1. Definitions and the radial problem

I want the Bethe logarithm of the 2S state of a hydrogen-like ion. I take one spinless electron, bound to a point nucleus of charge Z and infinite mass and described by the Schrödinger equation. I measure lengths in a₀/Z, momenta in Zħ/a₀ and energies in Z²Eₕ, where a₀ is the Bohr radius and Eₕ the Hartree energy. In these units Z drops out, and the Hamiltonian, the 2S energy and the 2S function are

H = p²/2 − 1/r,   E = −1/8,   ψ = R(r)/√(4π),   R = (1 − r/2) e^(−r/2)/√2.

Let j label the levels εⱼ of H, and put Δⱼ = εⱼ − E. Let wⱼ be |⟨j|p|2S⟩|², summed over the three components of p and over the states of the level. With Σⱼ including the integral over the continuum, I define

ln k₀ = (1/D) Σⱼ wⱼ Δⱼ ln(2Δⱼ),   D = Σⱼ wⱼ Δⱼ.   (1)

The factor 2 makes k₀ a mean excitation energy in units of Z²Eₕ/2. For a photon energy k > 0 I also define the Green function matrix element

P(k) = ⟨2S| p·(H − E + k)⁻¹ p |2S⟩ = Σⱼ wⱼ/(k + Δⱼ).   (2)

Each component of ∇ψ is R′(r) times a normalised l = 1 harmonic divided by √3. The three components therefore add up to a single radial problem, with Hamiltonian and source

H₁ = −½ d²/dr² + 1/r² − 1/r,   u = rR′ = (r²/4 − r) e^(−r/2)/√2.   (3)

Radial integrals run from 0 to ∞ with measure dr, and wⱼ is the squared overlap of u with a normalised eigenfunction of H₁. The spectrum of H₁ consists of the levels −1/(2n²) with n ≥ 2 and the continuum ε > 0. The 2P function is proportional to r²e^(−r/2), so its overlap with u is proportional to 4!/4 − 3! = 0. Every contributing level thus has Δ ≥ 1/8 − 1/18 = 5/72, and the logarithms in (1) are real.

Two moments follow directly. Differentiating the radial equation for R gives (H₁ − E)u = −R/r. The integrals of u′² and u²/r² converge and uu′ vanishes at both ends, so D is the integral of u(H₁ − E)u. Hence

Σⱼ wⱼ = ⟨p²⟩ = ∫u² dr = 1/4,   D = −∫RR′ dr = R(0)²/2 = 1/4.   (4)

2. Route A: the Coulomb Green function in a Sturmian basis

My plan here is to find P(k) in closed form by solving an inhomogeneous equation at negative energy, and then to extract ln k₀ from an integral over k.

A1. The expansion

I write E − k = −κ²/2 and introduce

t = 1/(2κ) = (1 + 8k)^(−1/2),   γ = 1 − t²,   ξ = (1 − t)/(1 + t),   z = ξ².

Then k = γ/(8t²), and 0 < k < ∞ corresponds to 1 > t > 0. The matrix element is P = ∫u g dr, where g is the solution of (H₁ + κ²/2)g = u that vanishes at the origin and decays at infinity.

With x = 2κr = r/t and m = 2, 3, …, the Sturmian functions are

Sₘ = x² e^(−x/2) Lₘ₋₂(x),

where L denotes throughout the associated Laguerre polynomial of upper index 3. Laguerre's differential equation and orthogonality relation give

(H₁ + κ²/2) Sₘ = (mκ − 1) Sₘ/r,
∫Sₘ Sₙ dr/r = Nₘ δₘₙ,   Nₘ = m(m² − 1).

The Laguerre polynomials are complete for the weight x³e^(−x), so the Sₘ are complete for the measure dr/r. I expand g = Σ cₘSₘ, multiply its equation by Sₘ, integrate, and move the operator onto Sₘ. This gives (mκ − 1)Nₘcₘ = Iₘ with Iₘ = ∫Sₘu dr. Parseval's relation for the functions ru and g then yields

P = Σ Iₘ²/[Nₘ(mκ − 1)],   mκ − 1 = (m − 2t)/(2t),   (5)

summed over m ≥ 2. All denominators are positive because t < 1.

A2. The overlaps

Substituting r = tx and s = (1 + t)/2, I have

Iₘ = (t²/√2) ∫(t x⁴/4 − x³) e^(−sx) Lₘ₋₂(x) dx.

Rodrigues' formula and m − 2 integrations by parts give

∫x³ e^(−sx) Lₘ₋₂ dx = Nₘ (s − 1)^(m−2)/s^(m+2) = 16 Nₘ (−ξ)^(m−2)/(1 + t)⁴.

The integral with x⁴ follows by applying −d/ds, which multiplies this result by

(m + 2)/s − (m − 2)/(s − 1) = 4(m − 2t)/γ.

Since t(m − 2t)/γ − 1 = (tm − 1 − t²)/γ, the overlap is

Iₘ = 8√2 t² Nₘ (−ξ)^(m−2) (tm − 1 − t²)/[γ(1 + t)⁴].

I insert this in (5) and use (1 + t)⁸ξ⁴ = γ⁴:

P = (256 t⁵/γ⁶) Σ Nₘ (tm − 1 − t²)² zᵐ/(m − 2t).   (6)

The series converges for 0 < t < 1, where z < 1. As t → 1 the term m = 2 vanishes like 1 − t, the terms m ≥ 4 vanish at least like (1 − t)², and the term m = 3 tends to 3/2. So P(0) = Σⱼ wⱼ/Δⱼ = 3/2, which is the Thomas–Reiche–Kuhn sum rule.

A3. Summing the series

Nₘ vanishes at m = 0 and m = 1, so I may start the sum at m = 0, treating t = 1/2 by continuity. Writing tm − 1 − t² = t(m − 2t) − γ and dividing out m − 2t, I get

Nₘ(tm − 1 − t²)²/(m − 2t) = Nₘ(t²m − 2t) + γ²(m² + 2tm + 4t² − 1) − 2tγ²(1 − 4t²)/(m − 2t).

The polynomial part needs the geometric series and its derivatives. With 1 − z = 4t/(1 + t)² and z d/dz = −(γ/4) d/dt, these are

Σ zᵐ = (1 + t)²/(4t),
Σ m zᵐ = γ²/(16t²),
Σ m² zᵐ = γ²(1 + t²)/(32t³),
Σ Nₘ zᵐ = 3γ⁴/(128t⁴),
Σ m Nₘ zᵐ = 3γ⁴(1 + t²)/(128t⁵).

The polynomial part therefore sums to

γ⁴(1 + 23t²)/(128t³) − γ²(1 − 4t²)(1 + t)²/(4t).

The remaining part is a Gauss hypergeometric series,

F(t) = −2t Σ zᵐ/(m − 2t) = ₂F₁(1, −2t; 1 − 2t; z),

with the sum starting at m = 0. Restoring the prefactor of (6), I obtain

P = 2t²(1 + 23t²)/γ² + 64t⁴(1 − 4t²)[4tF − (1 + t)²]/γ⁴.   (7)

The pole of F at t = 1/2 is cancelled by the factor 1 − 4t².

A4. Large photon energy

I define the remainder U = P − 1/(4k) + 1/(4k²). With 1/k = 8t²/γ, equation (7) gives

U = (64t⁵/γ⁴) [4(1 − 4t²)F − (1 + t)²(2 − 5t)].   (8)

For small t, replacing 1/(m − 2t) by 1/m in the terms m ≥ 1 changes F by O(t²). Thus F = 1 + 2t ln(1 − z) + O(t²) = 1 + 2t ln(4t) + O(t²), and

U = 128t⁵ + 64t⁶[8 ln(4t) + 1] + O(t⁷).

Going back to k, I find

P = 1/(4k) − 1/(4k²) + 1/(√2 k^(5/2)) − [ln(k/2) − 1/4]/(2k³) + O(k^(−7/2)).   (9)

The first two coefficients are ⟨p²⟩ and −D of (4). In ordinary atomic units k is replaced by k/Z², so the four terms carry Z², Z⁴, Z⁵ and Z⁶, and t = (1 + 8k/Z²)^(−1/2).

A5. The subtracted integral

From (2) and (4),

kP − 1/4 + (1/4)/(k + 1/8) = Σⱼ wⱼΔⱼ [1/(k + 1/8) − 1/(k + Δⱼ)].

The integral of the square bracket over 0 < k < ∞ is ln(8Δⱼ) = ln(2Δⱼ) + 2 ln 2. For continuum levels Δ > 1/8 and the bracket is positive. For the contributing bound levels it is negative, and their total is finite because 5/72 ≤ Δ < 1/8. Tonelli's theorem, applied to each group, lets me exchange sum and integral. With k + 1/8 = 1/(8t²) and dk = −dt/(4t³), I get

ln k₀ = −2 ln 2 + ∫₀¹ J dt,   J = (kP − 1/4 + 2t²)/t³.   (10)

In terms of (8), the integrand is

J = 8[4(1 − 4t²)F − (1 + t)²(2 − 5t)]/γ³ − 2t/γ.

To remove the apparent singularities at t = 1/2 and t = 1, I split off the first three terms of F:

F = 1 − 2tz/(1 − 2t) − tz²/(1 − t) − 2tz³Φ,
Φ(t) = Σ zᵐ/(m + 3 − 2t) = ₂F₁(1, 3 − 2t; 4 − 2t; z)/(3 − 2t),

where the sum again starts at m = 0. With the first two terms of F, the square bracket in J becomes z(2 + t − 4t² + 5t³). Combined with −2t/γ, this contributes

2(8 + 11t − 9t² + 5t³ + t⁴)/(1 + t)⁵

to J. The third term of F contributes −32t(1 − 4t²)/(1 + t)⁷. I call the sum of these two rational functions J₀. In powers of y = 1 + t it reads

J₀ = 2(1/y + 1/y² − 18/y³ + 104/y⁴ − 208/y⁵ + 176/y⁶ − 48/y⁷).

Its integral from y = 1 to y = 2 is 2 ln 2 + 187/60, and the logarithm cancels the one in (10). The fourth term of F supplies the rest:

ln k₀ = 187/60 − Y,   Y = 64 ∫₀¹ t(1 − 4t²)(1 − t)³ Φ(t)/(1 + t)⁹ dt.   (11)

Since 3 − 2t ≥ 1, I have 0 < Φ ≤ −ln(1 − z)/z. The integrand of Y therefore vanishes at least like t|ln t| at t = 0 and like (1 − t)³ at t = 1. This proves that Y, and with it the sum in (1), is finite.

I evaluate Y by quadrature, starting at t = 10⁻¹⁰; by the same bound the omitted piece is of order t²|ln t| at that point. The result is Y = 0.304896774, so route A gives

ln k₀(2S) = 2.811769893.

3. Route B: the sum over Coulomb eigenstates

Here I compute every weight wⱼ from the eigenfunctions of H₁ and carry out (1) as it stands, using no result of route A.

B1. Eigenfunctions and their normalisation

Let φ be the regular solution of H₁φ = εφ, scaled so that φ/r² → 1 at the origin, and let Cφ be the normalised function. For a bound level ε = −1/(2n²),

φ = r² e^(−r/n) ₁F₁(2 − n; 4; 2r/n) = 6r² e^(−r/n) Lₙ₋₂(2r/n)/[n(n² − 1)].

The Laguerre integral ∫x⁴e^(−x)Lₙ₋₂² dx = 2n²(n² − 1) gives ∫φ² dr = 9n⁵/[4(n² − 1)]. Hence

C² = 4(n² − 1)/(9n⁵).   (12)

For a continuum level ε = q²/2 with q > 0, the regular solution is the real function

φ = r² e^(−iqr) ₁F₁(2 + i/q; 4; 2iqr).

At large imaginary argument η the confluent function has the asymptotic form

₁F₁(b; 4; η) ≈ 6[e^η η^(b−4)/Γ(b) + (−η)^(−b)/Γ(4 − b)].

For b = 2 + i/q and η = 2iqr, the two terms contribute complex conjugate waves to φ. Their sum is a sine wave, with a phase qr plus a logarithmic term and a constant, and with amplitude

M = 3e^(−π/(2q))/[q² |Γ(2 + i/q)|].

Normalisation to δ(ε − ε′) requires the amplitude √(2/(πq)), so C² = 2/(πqM²). Using |Γ(2 + i/q)|² = (1 + 1/q²)(π/q)/sinh(π/q), I find

C² = 4(1 + q²)/[9(1 − e^(−2π/q))].   (13)

B2. The overlaps from a first-order equation

For both kinds of level I define the Laplace transform

Λ(σ) = ∫r e^(−σr) φ dr,   σ > 0.

I multiply (H₁ − ε)φ = 0 by r²e^(−σr) and integrate twice by parts. The boundary terms vanish, because φ behaves as r² at the origin and is bounded at infinity. The centrifugal term cancels in

(H₁ − ε) r²e^(−σr) = [(2σ − 1)r − (σ²/2 + ε)r²] e^(−σr),

and an extra factor r under the integral is the same as −d/dσ. What remains is

(σ² + 2ε) Λ′ = (2 − 4σ) Λ.   (14)

The behaviour of φ at the origin fixes the constant of integration through σ⁴Λ → 6 as σ → ∞. For bound levels with σ > 1/n, and for the continuum, the solutions are respectively

Λ = 6(σ² − 1/n²)⁻² [(nσ − 1)/(nσ + 1)]ⁿ,
Λ = 6(σ² + q²)⁻² exp[−(2/q) arctan(q/σ)].

By (3), the overlap I need is ∫uφ dr = −(Λ + Λ′/4)/√2 at σ = 1/2. At that point σ² + 2ε = 2Δ and the right side of (14) is zero. So Λ′(1/2) = 0 for every level other than 2P, whose weight I have already shown to vanish. For all the other levels,

w = C²Λ(1/2)²/2 = 9C²X/(8Δ⁴),   (15)

where X = [(n − 2)/(n + 2)]²ⁿ for n ≥ 3, and X = exp[−(4/q) arctan 2q] in the continuum. In the continuum w is a weight per unit energy.

B3. The distribution of excitation energies

The excitation energies are Δₙ = (n² − 4)/(8n²) and Δ(q) = (1 + 4q²)/8. I put aₙ = 4wₙΔₙ for the bound levels and a(q) dq = 4wΔ dε for the continuum, with dε = q dq. Equations (12), (13) and (15) give

aₙ = 2¹⁰ n(n² − 1) [(n − 2)/(n + 2)]²ⁿ/(n² − 4)³,   (16)

a(q) = 2¹⁰ q(1 + q²) exp[−(4/q) arctan 2q]/[(1 + 4q²)³(1 − e^(−2π/q))].   (17)

For a function f of the excitation energy I write

⟦f⟧ = Σ aₙ f(Δₙ) + ∫₀^∞ a(q) f(Δ(q)) dq,

with the sum over n ≥ 3. In this notation ⟦1⟧ = 4D, and definition (1) becomes

ln k₀ = ⟦ln 2Δ⟧/⟦1⟧.   (18)

B4. Convergence and evaluation

At large n, aₙ behaves as 2¹⁰e⁻⁸/n³, and at small q, a(q) behaves as 2¹⁰e⁻⁸q. At large q the exponential in the numerator of (17) is 1 − 2π/q + O(q⁻²), while 1/(1 − e^(−2π/q)) is (q/2π)[1 + π/q + O(q⁻²)]. Therefore

a(q) = [8/(πq²)] [1 − π/q + O(q⁻²)].   (19)

Both the sum and the integral in (18) converge. Since ln 2Δ approaches 2 ln q, stopping the integral at a large q = Q omits 16(ln Q + 1)/(πQ) to leading order. I integrate in the variable ln q from −20 to 40, for which this omitted tail is 8.9 × 10⁻¹⁶. The piece omitted at the lower end is of order q² there.

The continuum momentum q runs along a logarithmic axis in the figure, which shows q a(q) from (17) and q a(q) ln 2Δ; the areas under them, measured in ln q, are the continuum parts of ⟦1⟧ and ⟦ln 2Δ⟧. The vertical line at q = 4.05 marks where 2Δ equals the mean excitation energy k₀. The logarithm makes the second curve slightly negative for 2Δ < 1, moves its maximum to higher q and leaves a tail that falls only as (ln q)/q, which is why the quadrature has to reach so far.

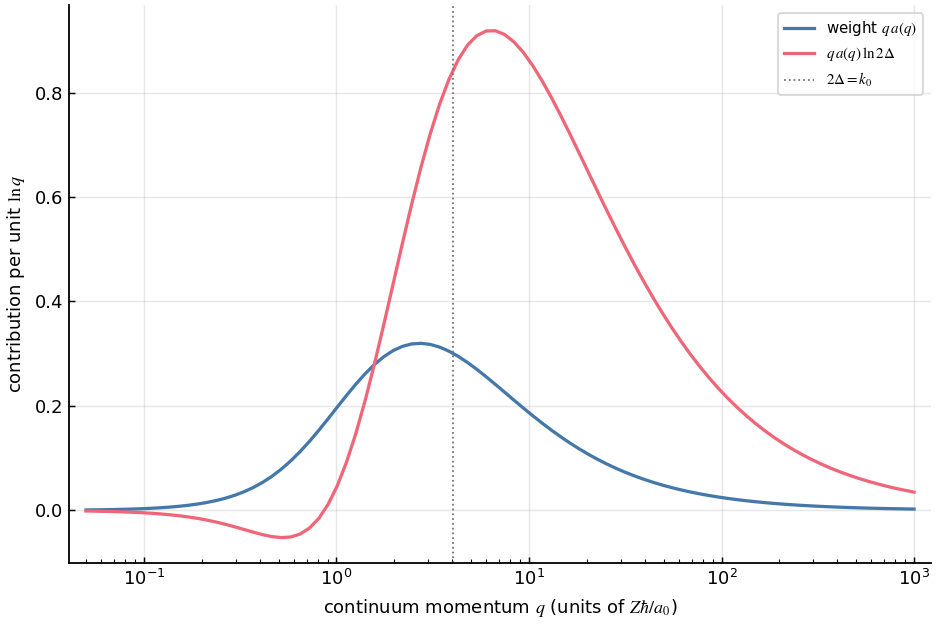

I add the bound terms one by one up to n = 100. For the rest, with T(n) the summand continued to real n, I use the midpoint Euler–Maclaurin formula through its first derivative term: the integral of T from ν to ∞ plus T′(ν)/24, where ν = 100 + 1/2. Moving the split to n = 50 changes the bound part of ⟦ln 2Δ⟧ by less than one part in 10⁹.

The results, as bound part + continuum part = total, are

⟦1⟧:   0.026433609 + 0.973566391 = 1.000000000
⟦1/Δ⟧:   0.313897154 + 0.686102846 = 1.000000000
⟦1/Δ²⟧:   3.893445636 + 2.106554364 = 6.000000000
⟦ln 2Δ⟧:   -0.046467909 + 2.858237802 = 2.811769893

The first two totals reproduce 4D = 1 and 4⟨p²⟩ = 1 of (4). The third reproduces four times the Thomas–Reiche–Kuhn sum 3/2. None of these values entered (16) or (17), so they test the normalisations (12) and (13). The continuum carries 97.4 percent of D, and the bound part of the logarithmic sum is negative because 2Δₙ < 1/4. From (18), route B gives

ln k₀(2S) = 2.811769893.

4. Comparison and the level shift

The two values of ln k₀ differ by less than one part in 10⁹. I can also compare the routes before the integration over k, because (2) says P(k) = ⟦1/(Δ(k + Δ))⟧/4. At k = 1, where t = 1/3, the closed form (7) gives 0.184358282 and the sum over eigenstates gives 0.184358282.

The nonanalytic terms of (9) follow from route B as well. The identity 1/(k + Δ) = 1/k − Δ/k² + Δ²/[k²(k + Δ)] gives

U = ⟦Δ/(k + Δ)⟧/(4k²).

By (19), a(q)Δ = 4/π − 4/q + O(q⁻²). The bound levels, the region q < 1 and the O(q⁻²) term each contribute O(1/k) to ⟦Δ/(k + Δ)⟧. To that accuracy the two leading terms contribute

(4/π) ∫₀^∞ dq/(k + q²/2) = 4/√(2k),
−4 ∫₁^∞ dq/[q(k + q²/2)] = −(2/k) ln(1 + 2k).

Thus U = 1/(√2 k^(5/2)) − (ln k)/(2k³) + O(k⁻³), in agreement with (9). The half-integer power and the logarithm both come from the high-energy continuum.

To connect ln k₀ with the Lamb shift, I couple the electron to the transverse photon field in the dipole approximation and work to second order. I keep photon energies up to K, in the units of section 1, and subtract the free-electron term that renormalises the mass. With α the fine-structure constant, the shift is

δE = −(2α³Z⁴Eₕ/(3π)) ∫₀ᴷ (kP − ⟨p²⟩) dk = (2α³Z⁴Eₕ/(3π)) Σⱼ wⱼΔⱼ ln(1 + K/Δⱼ).

I write ln(1 + K/Δ) = ln K + ln 2 − ln 2Δ + ln(1 + Δ/K). The sum over the last term tends to zero for large K by dominated convergence, since (1) is finite. Up to that remainder,

δE = (α³Z⁴Eₕ/(6π)) (ln K + ln 2 − ln k₀).

The term containing the Bethe logarithm lowers the 2S level by Z⁴ × 381.40 MHz in frequency units. The mean excitation energy is k₀Z²Eₕ/2 = Z² × 226.39 eV, with k₀ = 16.63934.

5. What each route assumes

Both routes rest on the premises of section 1: one nonrelativistic spinless electron, a pure Coulomb potential, a nucleus of infinite mass, and the unit Z²Eₕ/2 inside the logarithm. Under these premises the scaling removes Z, so the same ln k₀ holds for every hydrogen-like ion. The routes also share the angular reduction and the source u in (3), and their agreement does not test that step. The dipole approximation and second-order perturbation theory are premises of δE; the number ln k₀ is fixed by (1) without them.

Route A assumes that the Sturmian functions are complete for the measure dr/r at each fixed κ > 1/2, which is the completeness of the Laguerre polynomials. It uses no continuum function and no continuum normalisation. Its subtraction constants are the two moments (4), which also follow from the first two coefficients of (9). It also needs E − k to lie below the spectrum of H₁ for all k > 0. This holds for 2S because no P level lies below it, and it keeps the denominators in (5) positive. The exchange of the level sum with the integral over k rests on Tonelli's theorem. The numerical work is one quadrature of a hypergeometric function, equation (11).

Route B assumes the spectral theorem for H₁, in the form that the bound functions and the regular continuum functions together are complete for the measure dr. It needs the normalisation of each of them, and for the continuum that rests on the asymptotic form of ₁F₁. It needs the vanishing 2P weight separately, because (15) was derived for Δ ≠ 0. It uses no Green function, no integral over photon energy and no subtraction, and it produces its own denominator ⟦1⟧. The numerical work is a series with an Euler–Maclaurin tail and a quadrature over the continuum, whose upper tail is controlled by (19).